\section*{Office hours: the Kohn anomaly of graphene when the Dirac cone has a gap}

\textbf{Student.} For graphene I wrote, near $K$ for the $A_1'$ phonon,
\begin{equation}
\hbar\omega(q)=\hbar\omega_K+\alpha_K q,\qquad
\alpha_K=\frac{\sqrt3\,\pi^2\langle g_K^2\rangle}{\beta}.
\label{eq:cusp}
\end{equation}
The longitudinal $E_{2g}$ branch at $\Gamma$ obeys the same law with its own coupling. If nearest-neighbour hopping depends on bond length alone, $\alpha_K\omega_K=2\alpha_\Gamma\omega_\Gamma$. Why should a substrate matter?

\textbf{Lecturer.} First the conventions. Here $q$ is the distance from $K$ (or $\Gamma$) in units of $2\pi/a$, with $a$ the lattice constant. The band slope is $\beta=2\pi\hbar v/a$, and $\langle g^2\rangle$ averages the squared coupling over the four pairs of Dirac states. The premises are independent electrons, zero temperature, static response and a Fermi level at the band crossing. The assumption I want to drop is that the bands cross at all.

\textbf{Student.} Where does the crossing enter?

\textbf{Lecturer.} In the energies and in the overlaps. Let the substrate shift the two sublattices by $\pm\Delta$. The bands become $\pm E_{\mathbf k}$ with $E_{\mathbf k}=\sqrt{(\hbar vk)^2+\Delta^2}$, and the pseudospin direction is $\mathbf n_{\mathbf k}=(\hbar v\mathbf k,\Delta)/E_{\mathbf k}$. The $A_1'$ phonon exchanges sublattices while it carries an electron between valleys. In a suitable basis its matrix is proportional to $\sigma_x$, and
\begin{equation}
\sigma_x h'_{\mathbf k}\sigma_x=-h_{\mathbf k},
\end{equation}
where $h$ and $h'$ are the two valley Hamiltonians. An empty state of one valley thus maps onto a filled one of the other, with squared overlap $(1+\mathbf n\cdot\mathbf n')/2$. Counting spin and both transition directions, second-order perturbation theory gives
\begin{equation}
\hbar\omega=\hbar\omega_{\rm bare}-4\langle g_K^2\rangle A\int\!\frac{d^2k}{(2\pi)^2}\,
\frac{1+\mathbf n\cdot\mathbf n'}{E+E'} .
\label{eq:pi}
\end{equation}
Here $A=\sqrt3a^2/2$ is the cell area, and $E,E'$ belong to wavevectors that differ by the phonon's $\mathbf q$.

\textbf{Student.} That integral diverges.

\textbf{Lecturer.} Its change does not. Put $Q=\beta q$. Since $Q^2=E^2+E'^2-2EE'\,\mathbf n\cdot\mathbf n'$,
\begin{equation}
\frac{1+\mathbf n\cdot\mathbf n'}{E+E'}=\frac12\left(\frac1E+\frac1{E'}\right)-\frac{Q^2}{2EE'(E+E')} .
\end{equation}
Place the two wavevectors symmetrically about $\mathbf k$ and let the cutoff grow. The first part then loses its dependence on $q$. Measured from the gapless case, it contributes
\begin{equation}
\int\!\frac{d^2k}{(2\pi)^2}\left(\frac1{\hbar vk}-\frac1E\right)=\frac{\Delta}{2\pi(\hbar v)^2}.
\end{equation}
For the second part, write $1/[2EE'(E+E')]$ as $\int ds/(2\pi)\,[(s^2+E^2)(s^2+E'^2)]^{-1}$ and introduce a Feynman parameter $x$:
\begin{equation}
\int\!\frac{d^2k}{(2\pi)^2}\frac{(\hbar v)^2}{2EE'(E+E')}
=\int_0^1\!\frac{dx}{8\pi\sqrt{\Delta^2+x(1-x)Q^2}}
=\frac{1}{4\pi Q}\arctan\frac{Q}{2\Delta}.
\end{equation}
Keep the bare frequency and the coupling fixed. Then
\begin{equation}
\hbar\omega(q)=\hbar\omega_K+\alpha_K\left[\frac{2q}{\pi}\arctan\frac{\beta q}{2\Delta}+\frac{4\Delta}{\pi\beta}\right],
\label{eq:gap}
\end{equation}
with $\omega_K$ still the gapless value at $K$. For $\Delta\to0$ this returns Eq.~\eqref{eq:cusp}.

\textbf{Student.} So which term is the first correction?

\textbf{Lecturer.} It depends on where you stand. At $K$ itself the frequency rises linearly in the gap, by $4\alpha_K\Delta/(\pi\beta)$. At fixed $q$ with $\beta q\gg2\Delta$, the linear terms cancel and the leading shift is
\begin{equation}
\delta(\hbar\omega)=\frac{16\,\alpha_K\Delta^3}{3\pi\beta^3q^2}.
\end{equation}
The gap fills in the tip of the cusp and leaves its flanks in place.

\textbf{Student.} My result was a slope, though.

\textbf{Lecturer.} Differentiate Eq.~\eqref{eq:gap}. With $y=\beta q/(2\Delta)$,
\begin{equation}
\frac{1}{\alpha_K}\frac{d(\hbar\omega)}{dq}=\frac2\pi\left(\arctan y+\frac{y}{1+y^2}\right).
\end{equation}
It vanishes at $K$, so the cusp has become a parabola.

\textbf{Student.} Then hBN should kill the anomaly as surely as Ni(111) does.

\textbf{Lecturer.} Compare two model sheets. I assume $\beta=$ 14 eV and $\langle g_K^2\rangle=$ 0.1 eV$^2$ for both, which gives $\alpha_K=$ 122 meV. I also assume $\Delta=$ 25 meV for the hBN-like sheet and 250 meV for the Ni-like one, with the Fermi level in mid-gap.

\begin{center}
\begin{tabular}{lcc}
 & hBN-like & Ni-like\\ \hline
rise at $K$ (meV) & 0.278 & 2.78\\
shift at $q=$ 0.01 (meV) & 0.011 & 1.77\\
slope there, over $\alpha_K$ & 0.983 & 0.339
\end{tabular}
\end{center}

At that $q$ the hBN-like sheet keeps more than nine tenths of the slope, while the Ni-like sheet keeps less than half.

The Ni-like curve starts out flat at $K$ and approaches the gapless line only slowly, whereas the hBN-like curve joins that line close to $K$. Plotted is the phonon energy of Eq.~\eqref{eq:gap}, measured from the gapless value at $K$, with $\beta=$ 14 eV and $\langle g_K^2\rangle=$ 0.1 eV$^2$ held fixed and $\Delta=$ 25 meV and 250 meV for the two gapped sheets.

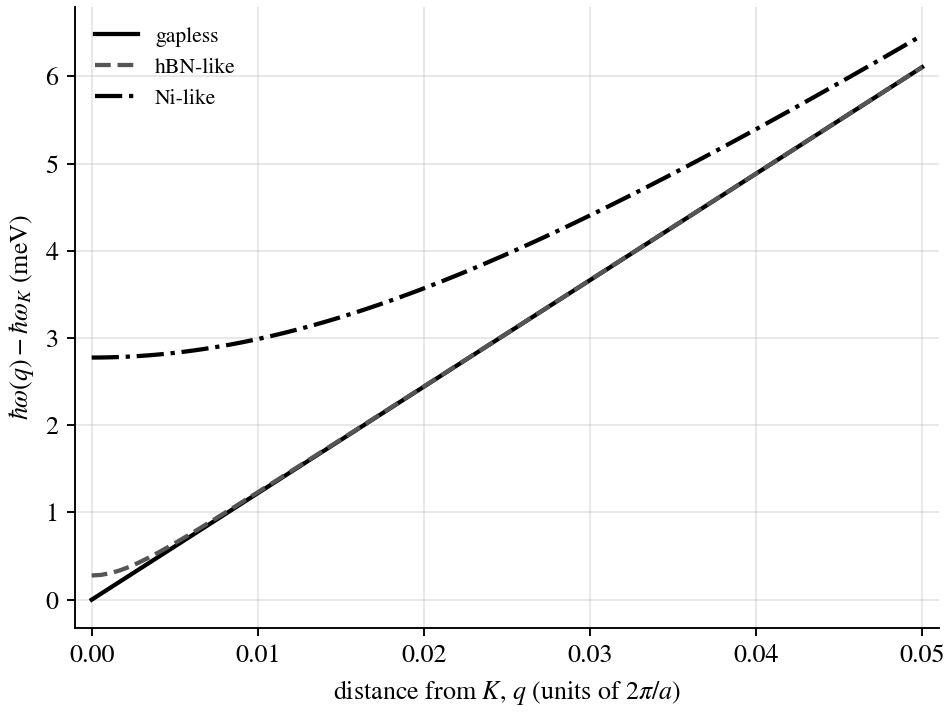

\textbf{Student.} But nickel is a metal. Couldn't its electrons screen the phonon instead?

\textbf{Lecturer.} This calculation cannot tell you. It contains a sublattice gap, with no nickel bands and no free carriers. Within those premises, the anomaly is quenched where $\beta q$ is well below $2\Delta$, and the larger gap quenches it over a wider range of $q$.